# By-product ceiling for hydrogen reduction of a halide layer

A deposition cycle has left a layer of solid metal halide $\mathrm{MX}_n$ on a surface. A hydrogen pulse is to turn it into metal:

$$
\mathrm{MX}_n(\mathrm s)+\tfrac n2\,\mathrm H_2(\mathrm g)\;\rightarrow\;\mathrm M(\mathrm s)+n\,\mathrm{HX}(\mathrm g).
$$

The by-product HX stands on the right, so its accumulation opposes the reduction. This guide derives the pressure of HX at which the reduction loses its driving force. At each pause, cover the lines below it and write down your own answer first.

## 1. Premises and conventions

1. The layer and the gas next to it share one temperature $T$. The gas composition at the layer is uniform.
2. The gas is an ideal mixture. It may contain an inert carrier gas besides $\mathrm H_2$ and HX.
3. $\mathrm{MX}_n$ and M are separate, pure solids. Their chemical potentials are set equal to the standard values $\mu^\circ$ of the bulk solids at $T$, whatever the gas pressure. Section 7 relaxes the bulk part of this premise.
4. The reaction above is the sole reaction considered. It is driven by no electrical work, no light and no plasma, and it is coupled to no other reaction.

The standard pressure is $p^\circ=1$ bar. The two relative pressures are

$$
a=\frac{p_{\mathrm{HX}}}{p^\circ},\qquad b=\frac{p_{\mathrm H_2}}{p^\circ},
$$

both positive and both taken at the surface of the layer. The extent $\xi$, in moles, counts the metal formed. The standard reaction Gibbs energy $\Delta G^\circ$ belongs to the equation exactly as written, hence to one mole of metal:

$$
\Delta G^\circ=\mu^\circ_{\mathrm M}+n\mu^\circ_{\mathrm{HX}}-\mu^\circ_{\mathrm{MX}_n}-\tfrac n2\mu^\circ_{\mathrm H_2}.
$$

"Allowed" means that a net forward step is spontaneous under these premises.

## 2. From the second law to a sign

Take a small parcel that holds some of the layer and some of the adjacent gas. The gas flow has set its composition. Now close the parcel and let the reaction advance by $d\xi$ at constant $T$ and constant total pressure.

> **Pause and predict.** Which thermodynamic function decides the direction of this step, and what sign must its change have?

With expansion work as the only work, the second law requires the Gibbs energy $G$ of the parcel to fall in a spontaneous step: $dG<0$.

To express $dG$, let $N_i$ be the amount of species $i$. At constant temperature and pressure,

$$
dG=\sum_i\mu_i\,dN_i .
$$

The stoichiometry fixes all the changes through $d\xi$:

$$
dN_{\mathrm M}=d\xi,\quad dN_{\mathrm{HX}}=n\,d\xi,\quad dN_{\mathrm{MX}_n}=-d\xi,\quad dN_{\mathrm H_2}=-\tfrac n2\,d\xi .
$$

The carrier gas has $dN=0$. Substitution gives $dG=\Delta_rG\,d\xi$ with

$$
\Delta_rG=\mu_{\mathrm M}+n\mu_{\mathrm{HX}}-\mu_{\mathrm{MX}_n}-\tfrac n2\mu_{\mathrm H_2}.
$$

A forward step has $d\xi>0$. It therefore lowers $G$ if and only if

$$
\Delta_rG<0 .
$$

The task is now to write $\Delta_rG$ in terms of the two gas pressures.

## 3. The chemical potential of each gas

For a pure gas at constant temperature, $d\mu=V_m\,dp$, where $V_m$ is the molar volume. An ideal gas has $V_m=RT/p$.

> **Pause and predict.** How does $\mu$ change when the pressure rises from $p^\circ$ to $p$: in proportion to $p$, or in some other way?

Integration gives a logarithm:

$$
\mu(p)-\mu^\circ=\int_{p^\circ}^{p}\frac{RT}{p'}\,dp'=RT\ln\frac{p}{p^\circ}.
$$

In an ideal mixture each component has the chemical potential that it would have alone at its own partial pressure. Hence

$$
\mu_{\mathrm{HX}}=\mu^\circ_{\mathrm{HX}}+RT\ln a,\qquad
\mu_{\mathrm H_2}=\mu^\circ_{\mathrm H_2}+RT\ln b .
$$

One point deserves a check. As the reaction advances, the gas composition changes, and so do the chemical potentials themselves. Does $dG$ then need the extra terms $\sum_iN_i\,d\mu_i$?

At fixed total pressure the partial pressure of gas $i$ is proportional to its mole fraction $N_i/N$, where $N$ is the total amount of gas. The extra terms from the gas are

$$
RT\sum_iN_i\,d\ln\frac{N_i}{N}
=RT\sum_i\left(dN_i-\frac{N_i}{N}\,dN\right)
=RT\,(dN-dN)=0 .
$$

The solids contribute nothing, because their chemical potentials are constant by premise 3. The expression for $dG$ in section 2 is complete.

## 4. Assembling the reaction Gibbs energy

> **Pause and predict.** HX enters with coefficient $n$ and hydrogen with coefficient $n/2$. Which combination of $a$ and $b$ will appear inside a single logarithm with prefactor $nRT$?

Insert the chemical potentials into $\Delta_rG$. The standard parts add up to $\Delta G^\circ$, and the pressure parts remain:

$$
\Delta_rG=\Delta G^\circ+nRT\ln a-\tfrac n2RT\ln b .
$$

Since $\tfrac12\ln b=\ln\sqrt b$, this is

$$
\Delta_rG=\Delta G^\circ+nRT\ln\frac{a}{\sqrt b}.
$$

The combination is $a/\sqrt b$. More HX raises $\Delta_rG$; more hydrogen lowers it.

## 5. The ceiling

The condition $\Delta_rG<0$ reads

$$
nRT\ln\frac{a}{\sqrt b}<-\Delta G^\circ .
$$

> **Pause and predict.** Three operations isolate $a$. Does any of them reverse the inequality?

First divide by $nRT$. This quantity is positive, so the direction stays:

$$
\ln\frac a{\sqrt b}<-\frac{\Delta G^\circ}{nRT}.
$$

Then take the exponential of both sides. The exponential function increases strictly, so the direction stays again. Multiplication by the positive number $\sqrt b$ completes the derivation:

$$
\boxed{\;\frac{p_{\mathrm{HX}}}{p^\circ}<\left(\frac{p_{\mathrm H_2}}{p^\circ}\right)^{1/2}\exp\!\left(-\frac{\Delta G^\circ}{nRT}\right)\;}
$$

Each operation can be undone, so the boxed inequality is equivalent to $\Delta_rG<0$. Under the premises, reduction is allowed if and only if it holds.

It is convenient to define

$$
\kappa=\exp\!\left(-\frac{\Delta G^\circ}{nRT}\right),\qquad a^*=\kappa\sqrt b .
$$

The ceiling in pressure units is $p^*_{\mathrm{HX}}=p^\circ a^*=\kappa\sqrt{p^\circ p_{\mathrm H_2}}$. The three possible cases are:

| HX pressure at the layer | $\Delta_rG$ | Allowed net direction |
|---|---|---|
| $a<a^*$ | negative | halide to metal |
| $a=a^*$ | zero | none: equilibrium |
| $a>a^*$ | positive | metal to halide |

The last row follows because a backward step has $d\xi<0$, which makes $dG=\Delta_rG\,d\xi$ negative when $\Delta_rG$ is positive. It requires that some metal is present.

### A check on the convention

> **Pause and predict.** Suppose the reaction is rewritten for one mole of HX. Does the factor $n$ in the exponent survive?

Dividing the equation by $n$ gives

$$
\tfrac1n\mathrm{MX}_n+\tfrac12\mathrm H_2\rightarrow\tfrac1n\mathrm M+\mathrm{HX}.
$$

Its standard Gibbs energy is $\Delta G^\circ_{1}=\Delta G^\circ/n$, and its HX coefficient is 1. The exponent is now $-\Delta G^\circ_1/(RT)$, which equals $-\Delta G^\circ/(nRT)$. The ceiling is unchanged. The factor $n$ belongs to a Gibbs energy stated per mole of metal and has to be dropped for one stated per mole of HX.

## 6. What moves the ceiling

### Removing the by-product

A positive $\Delta G^\circ$ does not by itself forbid the reduction. For any finite $\Delta G^\circ$ and any $b>0$, the ceiling $a^*$ is positive, so there are HX pressures below it. The sign of $\Delta G^\circ$ decides the direction when $a=b=1$; the sign of $\Delta_rG$ decides it at the actual pressures.

### Adding hydrogen

> **Pause and predict.** The hydrogen pressure is made four times as large at constant temperature. By what factor does the ceiling rise?

It doubles, because $a^*\propto\sqrt b$. The carrier gas does not appear in $a^*$. Its pressure has no effect as long as $p_{\mathrm H_2}$ and $p_{\mathrm{HX}}$ at the layer stay fixed.

### Compressing the whole mixture

Now hold the mole fractions $y_{\mathrm H_2}$ and $y_{\mathrm{HX}}$ fixed and change the total pressure $P$. The boxed condition becomes

$$
y_{\mathrm{HX}}\frac P{p^\circ}<\kappa\sqrt{y_{\mathrm H_2}\frac P{p^\circ}} .
$$

Both sides are positive. Squaring and dividing by $P/p^\circ$ and by $y_{\mathrm{HX}}^2$ gives

$$
\frac P{p^\circ}<\frac{y_{\mathrm H_2}}{y_{\mathrm{HX}}^2}\,\kappa^2 .
$$

A mixture of fixed composition thus has an upper limit on its total pressure. Compression raises the HX pressure in proportion to $P$, but the ceiling rises as $\sqrt P$.

### Changing the temperature

Write $\Delta G^\circ=\Delta H^\circ-T\Delta S^\circ$, and add the premise that $\Delta H^\circ$ and $\Delta S^\circ$ are constant over the temperature interval considered. Then

$$
\ln a^*=\tfrac12\ln b+\frac{\Delta S^\circ}{nR}-\frac{\Delta H^\circ}{nRT},
\qquad
\left(\frac{\partial\ln a^*}{\partial T}\right)_b=\frac{\Delta H^\circ}{nRT^2}.
$$

For an endothermic reduction, $\Delta H^\circ>0$, heating raises the ceiling.

The question can also be turned round: at given pressures, which temperatures allow the reduction? The condition $\Delta_rG<0$ is

$$
\Delta H^\circ<T\left(\Delta S^\circ-nR\ln\frac a{\sqrt b}\right).
$$

If the bracket is positive, division by it gives

$$
T>T_{\min}=\frac{\Delta H^\circ}{\Delta S^\circ-nR\ln(a/\sqrt b)} .
$$

## 7. A layer that differs from the bulk solid

Contact with the substrate can shift the chemical potentials of the solids. Let the halide in the layer have $\mu_{\mathrm{MX}_n}=\mu^\circ_{\mathrm{MX}_n}-\delta_1$, and let the metal formed have $\mu_{\mathrm M}=\mu^\circ_{\mathrm M}+\delta_2$. Both shifts are taken at the coverage of interest.

> **Pause and predict.** A positive $\delta_1$ means a halide that is more stable than its bulk solid. Does the ceiling rise or fall?

With $\delta=\delta_1+\delta_2$, the sum in section 2 becomes

$$
\Delta_rG=\Delta G^\circ+\delta+nRT\ln\frac a{\sqrt b}.
$$

Every later step goes through with $\Delta G^\circ+\delta$ in place of $\Delta G^\circ$. The new ceiling is

$$
a^*_{\text{layer}}=a^*\exp\!\left(-\frac{\delta}{nRT}\right).
$$

A stabilised halide lowers it. So does a metal product that is less stable than bulk metal.

## 8. A sealed hydrogen fill

So far the two pressures were independent. In a sealed chamber they are linked. Fill the chamber with hydrogen at relative pressure $b_0$ and no HX, then let it react at constant temperature and constant gas volume, with halide left over at the end.

At constant temperature and volume the Helmholtz energy $A$ takes the place of $G$. Its differential is $dA=\sum_i\mu_i\,dN_i=\Delta_rG\,d\xi$, so the criterion $\Delta_rG<0$ is the same.

> **Pause and predict.** When the HX pressure has reached $a$, how much hydrogen is left?

Each HX molecule uses half a hydrogen molecule, whatever the value of $n$. At constant volume and temperature, pressures are proportional to amounts, so

$$
b=b_0-\frac a2,\qquad 0<a<2b_0 .
$$

As $a$ grows, $b$ shrinks, and $a/\sqrt b$ rises continuously from zero without bound. Hence $\Delta_rG$ passes through zero once. The reaction is allowed up to that point, where $a=a_f$ satisfies

$$
a_f^2=\kappa^2\left(b_0-\frac{a_f}2\right)
\quad\Longleftrightarrow\quad
a_f^2+\frac{\kappa^2}2a_f-\kappa^2b_0=0 .
$$

The positive root is

$$
a_f=-\frac{\kappa^2}4+\sqrt{\frac{\kappa^4}{16}+\kappa^2b_0}.
$$

Multiply and divide by the same expression with a plus sign before $\kappa^2/4$. The numerator becomes $\kappa^2b_0$, and division of numerator and denominator by $\kappa^2/4$ leaves

$$
a_f=\frac{4b_0}{1+\sqrt{1+16b_0/\kappa^2}} .
$$

The fraction of hydrogen used is

$$
f=\frac{a_f}{2b_0}=\frac2{1+\sqrt{1+16b_0/\kappa^2}} .
$$

A smaller fill pressure gives a larger fraction $f$. The final HX pressure lies below the ceiling calculated from the initial hydrogen pressure, because hydrogen has been consumed on the way.

## 9. Numerical illustration: a nickel dichloride layer

The model system is a chloride layer reduced to nickel by

$$
\mathrm{NiCl_2(s)+H_2(g)\rightarrow Ni(s)+2\,HCl(g)},\qquad n=2 .
$$

The reaction enthalpy and entropy are assumed parameters of this model: $\Delta H^\circ=$ 120 kJ/mol and $\Delta S^\circ=$ 175 J/(mol K), both per mole of nickel and both constant with temperature. All results below belong to the model.

The layer is at 500 K. The hydrogen pressure at its surface is 100 Pa, and the HCl pressure there is 30 Pa.

> **Pause and predict.** First find the sign of $\Delta G^\circ$. Does it settle whether the layer can be reduced?

**Standard Gibbs energy.** $\Delta G^\circ=\Delta H^\circ-T\Delta S^\circ=$ 32.5 kJ/mol. It is positive, but the decision rests with the actual pressures.

**Ceiling.** The exponential factor is $\kappa=$ 0.0201, and the relative hydrogen pressure is $b=$ 0.00100. The ceiling is

$p^*_{\mathrm{HCl}}=p^\circ\kappa\sqrt b=$ 63.4 Pa.

The actual HCl pressure lies below it, so reduction is allowed. The reaction Gibbs energy confirms the sign: $\Delta_rG=$ −6.23 kJ/mol.

**Lowest temperature.** At the same two pressures, section 6 gives $T_{\min}=$ 475 K. The layer is hotter than this, in agreement with the negative $\Delta_rG$.

**Sealed fill.** Suppose instead that the chamber is filled with pure hydrogen at 100 Pa and sealed at the same temperature, with chloride in excess. The reaction stops at an HCl pressure of 54.2 Pa. The hydrogen left is 72.9 Pa, and the fraction used is $f=$ 0.271.

**Bound layer.** Return to the open pulse with its HCl pressure of 30 Pa. Let the substrate stabilise the chloride by an assumed $\delta=$ 10 kJ/mol, with the nickel product unshifted.

> **Pause and predict.** Is the layer still reducible at this HCl pressure?

The ceiling drops to 19.1 Pa, which is below the actual HCl pressure. The reaction Gibbs energy is now 3.77 kJ/mol, a positive value. Reduction of this bound layer is not allowed until the HCl pressure at its surface has been brought below the new ceiling, with temperature and hydrogen pressure held fixed.

The bound layer has a lower HCl ceiling than the bulk chloride at every temperature plotted, with the hydrogen pressure fixed at 100 Pa and $\delta$ at 10 kJ/mol. Reduction is allowed where a ceiling lies above the actual HCl pressure of 30 Pa, which happens above 475 K for the bulk chloride and only above 515 K for the bound layer. The layer temperature of 500 K falls between these two crossings.

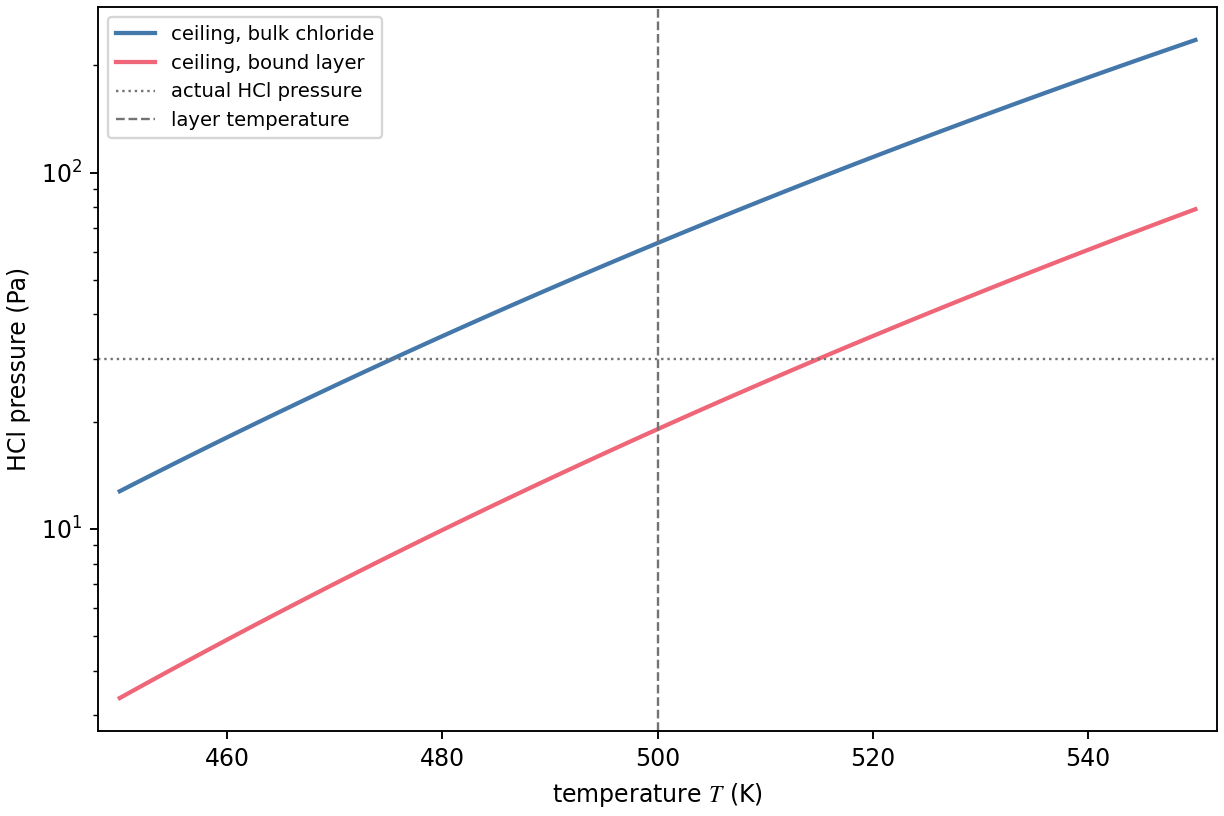

